# The Lindhard function: three derivations and its response to changed conditions

## Statement

Take non-interacting electrons of mass $m$ and density $n$ in a periodic volume $V$ with a uniform neutralising background. The Hamiltonian is $H_0=\sum_{\mathbf k\sigma}e_{\mathbf k}c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}$ with $e_{\mathbf k}=\hbar^2k^2/2m$. The occupations $n_{\mathbf k}$ are Fermi functions at chemical potential $\mu$ and temperature $T$, equal for both spins. A weak potential energy

$$U(\mathbf r,t)=U_0\,e^{i\mathbf q\cdot\mathbf r-izt/\hbar}+\text{c.c.},\qquad z=\hbar\omega+i\eta,$$

with $\mathbf q\neq0$ is switched on from $t=-\infty$; $\eta$ is a positive energy that tends to zero at the end. To first order the induced density is $\chi_0U_0e^{i\mathbf q\cdot\mathbf r-izt/\hbar}+\text{c.c.}$, which defines $\chi_0$.

**Lindhard formula.**

$$\chi_0(q,\omega)=\frac2V\sum_{\mathbf k}\frac{n_{\mathbf k}-n_{\mathbf k+\mathbf q}}{\hbar\omega+e_{\mathbf k}-e_{\mathbf k+\mathbf q}+i\eta}.\tag{1}$$

The same expression follows from the golden rule with the Kramers–Kronig relation, from the equation of motion of $c^\dagger_{\mathbf k}c_{\mathbf k+\mathbf q}$, and from the Matsubara bubble continued by $i\hbar\Omega\to\hbar\omega+i\eta$.

**Closed form.** Let $k_F=(3\pi^2n)^{1/3}$, $E_F=\hbar^2k_F^2/2m$, and let $N_0=mk_F/\pi^2\hbar^2=3n/2E_F$ be the density of states at $E_F$ per volume for both spins. With $x=q/2k_F$ and $u=z/4xE_F$, at $T=0$ and for $V\to\infty$,

$$\chi_0=-N_0f,\qquad f=\frac12+\frac{g(x-u)+g(x+u)}{8x},\qquad g(a)=(1-a^2)\ln\frac{a+1}{a-1},\tag{2}$$

with the principal branch of the logarithm. In the static case $f$ becomes

$$F(x)=\frac12+\frac{1-x^2}{4x}L(x),\qquad L(x)=\ln\left|\frac{1+x}{1-x}\right|.\tag{3}$$

**Response to a changed condition.** The reference state is the unpolarised gas at $T=0$, probed at $\omega=0$. One condition is changed while $q$ is held fixed. Let $R$ be the change of $\operatorname{Re}\chi_0$ divided by the reference value $-N_0F$, so that $R>0$ means a stronger in-phase response. In the static case this is the whole response. For $x\neq1$ a small change of density gives

$$R_n=\frac{S}{3}\,\frac{\delta n}{n},\qquad S(x)=\frac{L}{2xF}.\tag{4}$$

A spin polarisation $\zeta=(n_\uparrow-n_\downarrow)/n$, a temperature $\theta=k_BT/E_F$, both at fixed density, and a low frequency give, to leading order,

$$R_\zeta=-\frac{\zeta^2}{36}\frac KF,\qquad R_T=-\frac{\pi^2\theta^2}{48}\frac KF,\qquad R_\omega=-\frac{u^2}{4}\frac KF,\qquad K(x)=\frac Lx+\frac{2}{1-x^2}.\tag{5}$$

$S$ is positive, so compression strengthens the response at every $q$. $K$ is positive for $x<1$ and negative for $x>1$, so the three changes in Eq. (5) weaken the in-phase response below $q=2k_F$ and strengthen it above.

## Proof of the Lindhard formula

Write $\Delta_{\mathbf k}=e_{\mathbf k+\mathbf q}-e_{\mathbf k}$. The Fourier component of the density operator and the perturbation are

$$\rho_{\mathbf q}=\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}\hat n(\mathbf r)=\sum_{\mathbf k\sigma}c^\dagger_{\mathbf k\sigma}c_{\mathbf k+\mathbf q,\sigma},\qquad H'=U_0e^{-izt/\hbar}\rho^\dagger_{\mathbf q}+\text{h.c.}$$

The substitution $\mathbf k\to-\mathbf k-\mathbf q$, called reflection below, exchanges $n_{\mathbf k}$ with $n_{\mathbf k+\mathbf q}$ and reverses the sign of $\Delta_{\mathbf k}$.

### Route 1: golden rule and Kramers–Kronig relation

Let $V\to\infty$, so that the levels form a continuum, and take $\eta\to0$ and $\omega>0$. The term with $\rho^\dagger_{\mathbf q}$ moves an electron from $\mathbf k$ to $\mathbf k+\mathbf q$ and absorbs $\hbar\omega$, with the statistical weight $n_{\mathbf k}(1-n_{\mathbf k+\mathbf q})$. Its conjugate drives the reverse transition, with the weight $n_{\mathbf k+\mathbf q}(1-n_{\mathbf k})$. The products of occupations cancel in the difference, and the golden rule gives the net absorbed power

$$P=\hbar\omega\,\frac{2\pi}{\hbar}|U_0|^2\;2\sum_{\mathbf k}(n_{\mathbf k}-n_{\mathbf k+\mathbf q})\,\delta(\hbar\omega-\Delta_{\mathbf k}).$$

The same power is the time average of $\int d^3r\,\langle\hat n\rangle\,\partial U/\partial t$, which by the definition of $\chi_0$ equals $-2\omega V|U_0|^2\operatorname{Im}\chi_0$. Hence

$$\operatorname{Im}\chi_0=-\frac{2\pi}{V}\sum_{\mathbf k}(n_{\mathbf k}-n_{\mathbf k+\mathbf q})\,\delta(\hbar\omega-\Delta_{\mathbf k}).\tag{6}$$

Reflection shows that the right side is odd in $\omega$. So is the left side, for a real response in an isotropic gas, and Eq. (6) extends to negative frequencies.

Causality makes $\chi_0$ analytic in the upper half of the $z$ plane. Since $H'$ commutes with the density, a pulse causes no instantaneous change of density, and $\chi_0$ vanishes for $|z|\to\infty$. Under these two conditions the Kramers–Kronig relation holds without a subtracted constant:

$$\chi_0(z)=\frac1\pi\int_{-\infty}^{\infty}dE\,\frac{\operatorname{Im}\chi_0(E)}{E-z}.$$

Each delta function of Eq. (6) sets $E=\Delta_{\mathbf k}$, and the result is Eq. (1).

### Route 2: equation of motion

For one spin direction let $A_{\mathbf k}=c^\dagger_{\mathbf k}c_{\mathbf k+\mathbf q}$. The fermion identity $[c^\dagger_ac_b,c^\dagger_cc_d]=\delta_{bc}c^\dagger_ac_d-\delta_{ad}c^\dagger_cc_b$ gives

$$[A_{\mathbf k},H_0]=\Delta_{\mathbf k}A_{\mathbf k},\qquad[A_{\mathbf k},\rho^\dagger_{\mathbf q}]=c^\dagger_{\mathbf k}c_{\mathbf k}-c^\dagger_{\mathbf k+\mathbf q}c_{\mathbf k+\mathbf q}.$$

Commutators with $H'$ already carry a factor $U_0$, so to first order they are averaged in equilibrium. The commutator with $\rho_{\mathbf q}$ connects wave vectors that differ by $2\mathbf q$ and averages to zero. The Heisenberg equation becomes

$$i\hbar\frac{d\langle A_{\mathbf k}\rangle}{dt}=\Delta_{\mathbf k}\langle A_{\mathbf k}\rangle+(n_{\mathbf k}-n_{\mathbf k+\mathbf q})\,U_0e^{-izt/\hbar}.\tag{7}$$

The solution that vanishes at $t=-\infty$ is

$$\langle A_{\mathbf k}\rangle=\frac{n_{\mathbf k}-n_{\mathbf k+\mathbf q}}{z-\Delta_{\mathbf k}}\,U_0e^{-izt/\hbar}.$$

The coefficient of $e^{i\mathbf q\cdot\mathbf r}$ in the density is $\langle\rho_{\mathbf q}\rangle/V$. Summing over $\mathbf k$ and spin gives Eq. (1).

### Route 3: Matsubara bubble

Take $T>0$ and $\beta=1/k_BT$. The bosonic and fermionic Matsubara energies are $\hbar\Omega_l=2\pi l/\beta$ and $w_j=(2j+1)\pi/\beta$. With the imaginary time $\tau$ measured in inverse energy, define

$$\chi_M(i\Omega_l)=-\frac1V\int_0^\beta d\tau\,e^{i\hbar\Omega_l\tau}\langle T_\tau\,\rho_{\mathbf q}(\tau)\rho^\dagger_{\mathbf q}(0)\rangle .$$

For $\mathbf q\neq0$ Wick's theorem leaves one contraction, and the sign of its fermion loop cancels the leading minus sign. With $G_{\mathbf k}(iw)=1/(iw-e_{\mathbf k}+\mu)$,

$$\chi_M=\frac{2}{\beta V}\sum_{\mathbf k,j}G_{\mathbf k}(iw_j)\,G_{\mathbf k+\mathbf q}(iw_j+i\hbar\Omega_l)=\frac{2}{\beta V}\sum_{\mathbf k,j}\frac{G_{\mathbf k}(iw_j)-G_{\mathbf k+\mathbf q}(iw_j+i\hbar\Omega_l)}{i\hbar\Omega_l-\Delta_{\mathbf k}},\tag{8}$$

where the second form uses partial fractions and $l\ge1$. The equal-time limit of the Green function is $\beta^{-1}\sum_je^{iw_j0^+}G_{\mathbf k}(iw_j)=n_{\mathbf k}$. A shift by $\hbar\Omega_l$ maps the set of $w_j$ onto itself, so the second term gives $n_{\mathbf k+\mathbf q}$. Equation (8) is therefore Eq. (1) with $z=i\hbar\Omega_l$.

By the Lehmann representation the retarded response takes the values $\chi_M$ at these points. Both it and the right side of Eq. (1) are analytic and bounded in a half-plane $\operatorname{Im}z\ge\pi/\beta$. Their difference has equally spaced zeros on the imaginary axis and vanishes by Carlson's theorem. The continuation is thus unique, and $T=0$ follows as a limit.

## Proof of the closed form

Reflecting the term with $n_{\mathbf k+\mathbf q}$ in Eq. (1) gives

$$\chi_0=\frac2V\sum_{\mathbf k}n_{\mathbf k}\left[\frac1{z-\Delta_{\mathbf k}}-\frac1{z+\Delta_{\mathbf k}}\right].\tag{9}$$

Let $s$ be the component of $\mathbf k/k_F$ along $\mathbf q$. Then $\Delta_{\mathbf k}=4xE_F(s+x)$, and the slice of the Fermi sphere at $s$ has the area $\pi k_F^2(1-s^2)$, so that

$$f=\frac1{8x}\int_{-1}^1ds\,(1-s^2)\left[\frac1{s+x-u}+\frac1{s+x+u}\right].$$

Since $\int_{-1}^1ds\,(1-s^2)/(s+a)=2a+g(a)$, this is Eq. (2). For $\eta\to0$ the poles give

$$\operatorname{Im}f=\frac{\pi}{8x}\Big\{[1-(x-u)^2]_+-[1-(x+u)^2]_+\Big\},\tag{10}$$

where $[a]_+=\max(a,0)$. For $0<u<1-x$ this equals $\pi u/2$, and for larger $u$ it lies below that line.

## Three tools for predicting a change

**Long waves.** For $\omega=0$ and $q\to0$ the quotient in Eq. (1) becomes $\partial n_{\mathbf k}/\partial e_{\mathbf k}$. At $T=0$ this gives $-\chi_0=N_0\propto n^{1/3}$, a rising and concave function of density.

**Short waves.** For $\omega=0$ and large $q$, expand Eq. (9) about $\Delta_{\mathbf k}=e_{\mathbf q}$. With the mean kinetic energy $\bar E$ per electron,

$$-\chi_0=\frac{2n}{e_{\mathbf q}}\left(1+\frac{4\bar E}{3e_{\mathbf q}}+\dots\right).\tag{11}$$

The response is proportional to $n$ in leading order, and at fixed $n$ it grows with $\bar E$.

**Oscillators.** Pairing each term of Eq. (1) with its reflection gives

$$\chi_0=\frac2V\sum_{\Delta_{\mathbf k}>0}(n_{\mathbf k}-n_{\mathbf k+\mathbf q})\,\frac{2\Delta_{\mathbf k}}{z^2-\Delta_{\mathbf k}^2}.\tag{12}$$

No weight $n_{\mathbf k}-n_{\mathbf k+\mathbf q}$ in this sum is negative. A transition driven below its resonance contributes negatively, and one driven above it contributes positively. In particular the static $\chi_0$ is negative and $F>0$.

## The question for an aluminium line

Model the conduction electrons of an aluminium line as this gas, with the free-electron mass assumed and with $r_s$ = 2.07, where $n=3/[4\pi(r_sa_0)^3]$ and $a_0$ is the Bohr radius. Then $k_F$ = 17.5 nm⁻¹, $E_F$ = 11.7 eV and $N_0$ = 23.3 eV⁻¹ nm⁻³. Three wave numbers serve as probes.

| $x$ | $q$ (nm⁻¹) | $F$ | $S$ | $K/F$ |
|---|---|---|---|---|
| 0.1 | 3.50 | 0.997 | 1.01 | 4.04 |
| 0.5 | 17.5 | 0.912 | 1.20 | 5.33 |
| 1.5 | 52.6 | 0.165 | 3.26 | −3.20 |

In which direction, and by how much, does the response move under each of the following changes?

### 1. A hydrostatic pressure of 1 GPa

*Reasoning.* The room-temperature elastic constants of aluminium are $C_{11}$ = 106.75 GPa and $C_{12}$ = 60.41 GPa (compiled values listed by Blaschke). In linear elasticity a cubic crystal has the bulk modulus $B=(C_{11}+2C_{12})/3$, here 75.9 GPa. At a fixed number of electrons a pressure $p$ gives $\delta n/n=p/B$. Both limits above rise with density, so the response should strengthen: by $p/3B$ = 0.439 % for long waves and by $p/B$ = 1.32 % for short waves.

*Calculation.* Let $\Phi(\nu)$ be $-\chi_0/N_0$ for a Fermi sphere of density $\nu n$, with $N_0$ and $x$ kept at their reference values. Its radius is $yk_F$ with $y=\nu^{1/3}$, and Eq. (3) gives

$$\Phi(\nu)=yF(x/y)=\frac y2+\frac{y^2-x^2}{4x}\ln\left|\frac{y+x}{y-x}\right|.\tag{13}$$

On differentiation the terms without a logarithm cancel, leaving $d\Phi/dy=yL(x/y)/2x$ and $d\Phi/d\nu=L(x/y)/6xy$. With $L'(x)=2/(1-x^2)$,

$$\Phi'(1)=\frac{L}{6x},\qquad\Phi''(1)=-\frac{K}{18}.\tag{14}$$

The first relation is Eq. (4), and $S>0$ because $L>0$. At the three probes $R_n$ is 0.442 %, 0.529 % and 1.43 %.

At $x=1$ the slope diverges and Eq. (13) is used directly. With $y=1+d$ and small $d>0$ it gives $R\simeq d\,[1+\ln(2/d)]$. For $d=p/3B$ this is 3.13 %, larger than at any of the three probes.

### 2. Thermal expansion from 293 K to 393 K

*Reasoning.* Take the reference density to hold at 293 K, where the linear expansion coefficient of aluminium is $\alpha$ = 23.1 ppm/K (compiled value from Kaye and Laby Online). Assume that $\alpha$ is constant over the interval $\Delta T$, and keep the Fermi surface sharp for now. The gas is diluted, so the response should weaken, for long waves by $\alpha\Delta T$ = 0.231 %.

*Calculation.* With $\delta n/n=-3\alpha\Delta T$, Eq. (4) gives $R_n=-S\alpha\Delta T$, which is −0.233 %, −0.278 % and −0.752 % at the probes. Pressure and expansion act through the same variable. A pressure $3B\alpha\Delta T$ = 0.526 GPa therefore cancels this change at every $q$, to first order.

### 3. A spin polarisation $\zeta$ = 0.1

*Reasoning.* The potential does not flip spins, and a spin-dependent shift of the levels cancels in $\Delta_{\mathbf k}$. Each spin then responds as half of an unpolarised gas of density $(1\pm\zeta)n$, and the terms linear in $\zeta$ cancel. For long waves the mean of a concave function lies below its value at the mean density, so the response should weaken. For short waves it should strengthen, by Eq. (11), since unequal spheres have more kinetic energy than equal ones. The scale of both effects is $\zeta^2$.

*Calculation.* Equation (1) is linear in the occupations. For a mixture of Fermi spheres whose $\nu$ has the mean 1 and the variance $\sigma^2$, and is concentrated in a range small compared with both 1 and $|1-x|$, a Taylor expansion with Eq. (14) gives, to leading order,

$$R=\frac{\sigma^2\,\Phi''(1)}{2F}=-\frac{\sigma^2}{36}\frac KF.\tag{15}$$

Here $\sigma^2=\zeta^2$, which proves the first part of Eq. (5). For $x<1$ both terms of $K$ are positive. For $x>1$ expansion in $1/x$ gives

$$K=-\sum_{j=1}^\infty\frac{4j}{2j+1}\,x^{-2j-2}<0,$$

so the sign changes at $q=2k_F$. At the probes $R_\zeta$ is −0.112 %, −0.148 % and 0.0889 %.

The change of sign at $q=2k_F$, where $K$ diverges and Eq. (15) fails, can be followed by averaging Eq. (13) over the two spins, $\nu=1\pm\zeta$. The figure shows the resulting $R_\zeta$ against $x$ for $\zeta$ = 0.1, 0.2 and 0.3, at fixed density, $T=0$ and $\omega=0$. The change stays finite and passes from a dip below $x=1$ to a peak above it, and both grow and move apart as the polarisation increases.

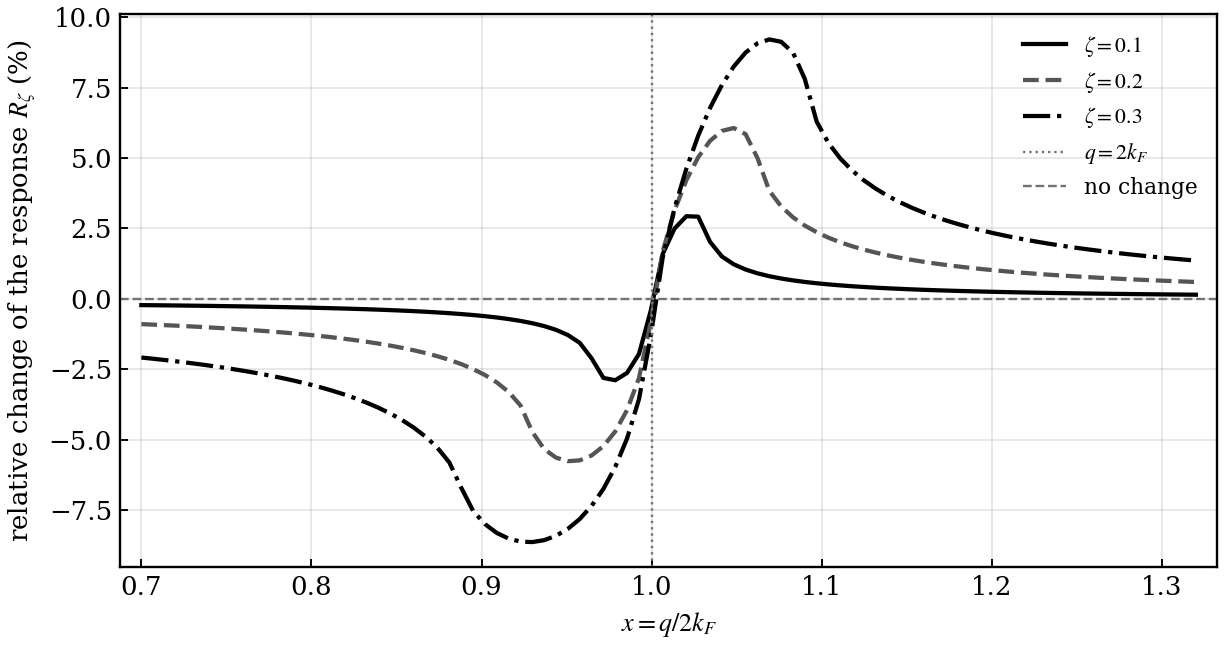

### 4. An electron temperature of 393 K at fixed density

*Reasoning.* A Fermi function is a mixture of sharp steps, so heating spreads the radius of the Fermi sphere as polarisation does. The signs should be those of change 3. A fraction of order $\theta$ of the electrons gains an energy of order $\theta E_F$, which sets the scale $\theta^2$ = 8.39 × 10⁻⁶.

*Calculation.* The occupation is

$$n_{\mathbf k}=\int_{e_{\mathbf k}}^\infty dE\,W(E),\qquad W(E)=\frac{\beta}{4\cosh^2[\beta(E-\mu)/2]}.$$

The weight $W$ is normalised, with mean $\mu$ and variance $\pi^2(k_BT)^2/3$. A step at $E>0$ is a sphere with $\nu=(E/E_F)^{3/2}$. To second order in $\theta$ the mean of $\nu$ is $1+3(\mu-E_F)/2E_F+\pi^2\theta^2/8$, so fixed density requires $\mu=E_F(1-\pi^2\theta^2/12)$. The variance of $\nu$ is

$$\sigma^2=\left(\frac32\right)^2\frac{\pi^2\theta^2}{3}=\frac{3\pi^2\theta^2}{4},$$

and Eq. (15) gives the second part of Eq. (5). At the probes $R_T$ is −6.97 × 10⁻⁶, −9.20 × 10⁻⁶ and 5.52 × 10⁻⁶. To this order the heating is equivalent to a polarisation $\zeta=\sqrt3\,\pi\theta/2$ = 0.00788.

### 5. A low frequency, $\hbar\omega$ = 0.2 eV

*Reasoning.* The real part of Eq. (12) is even in $\omega$, so the scale of its change is $u^2$. For $x>1$ the smallest transition energy is $4xE_F(x-1)$. Below it each oscillator is brought nearer to resonance, and the in-phase response should strengthen.

For $x<1$ the transitions reach down to zero energy, and those below $\hbar\omega$ reverse their sign. If the absorption rose linearly with energy without end, gains and losses would cancel, because the principal value of $\int_0^\infty d\Delta/(\Delta^2-\hbar^2\omega^2)$ is zero. By Eq. (10) it falls below the linear law at high energy. Some of the gaining oscillators are missing, and the in-phase response should weaken.

*Calculation.* For real argument $\operatorname{Re}g(a)=(1-a^2)L(a)$, whose second derivative at $a=x$ is $-2xK$. Equation (2) then gives $\operatorname{Re}f=F-u^2K/4+\dots$, the third part of Eq. (5). At the probes $u$ is 0.0428, 0.00855 and 0.00285, and $R_\omega$ is −0.00185, −9.75 × 10⁻⁵ and 6.50 × 10⁻⁶.

The first two probes have $u<1-x$, so the density lags behind its static phase by the angle $\arctan(\pi u/2\operatorname{Re}f)$, which is 0.0674 rad and 0.0147 rad. The third has $u<x-1$, and Eq. (10) gives neither absorption nor lag.

### 6. A high frequency, $\hbar\omega$ = 10 eV, at the first probe

*Reasoning.* The largest transition energy is $4xE_F(1+x)$ = 5.15 eV. Every oscillator is now driven above resonance, so $\chi_0$ must turn positive: electrons gather where their potential energy is high. For large $z$, Eq. (9) gives $\chi_0\to2ne_{\mathbf q}/z^2=nq^2/m\omega^2=N_0/3u^2$. This is a lower bound, since each factor $1/(z^2-\Delta_{\mathbf k}^2)$ in Eq. (12) exceeds $1/z^2$.

*Calculation.* Here $u$ = 2.14, and the bound is $\chi_0/N_0$ > 0.0729. Equation (2) gives $\chi_0/N_0$ = 0.0846, against the static value −0.997.

## Comparison of the small changes

The table gives $R$ in per cent without expansion in the small parameter. Rows 1 to 3 use Eq. (13), row 4 averages it over $W$ with the $\mu$ found above, and row 5 uses Eq. (2). Each entry agrees with the prediction of Eq. (4) or (5) to one part in a hundred.

| Change | $x$ = 0.1 | $x$ = 0.5 | $x$ = 1.5 |
|---|---|---|---|
| 1. Pressure | 0.440 | 0.527 | 1.43 |
| 2. Expansion | −0.233 | −0.279 | −0.752 |
| 3. Polarisation | −0.113 | −0.149 | 0.0889 |
| 4. Electron temperature | −6.97 × 10⁻⁴ | −9.20 × 10⁻⁴ | 5.52 × 10⁻⁴ |
| 5. Low frequency | −0.185 | −0.00975 | 6.50 × 10⁻⁴ |

At each probe the effect of expansion is more than a hundred times that of the whole thermal smearing from zero to 393 K. Heating a freely expanding line over the stated interval therefore weakens the model's response at all three probes, including the third, where the smearing alone would strengthen it.

## Range of validity

Equation (1) rests on non-interacting electrons in plane-wave states, equilibrium occupations and first order in $U_0$. Equations (2) and (3) add $T=0$ and $V\to\infty$. Equations (4) and (5) require $|\delta n/n|$, $\zeta$, $\theta$ and $u$ to be small compared with both 1 and $|1-x|$. The numbers are those of the free-electron model at the given $r_s$, with the density changes taken from linear elasticity and linear thermal expansion.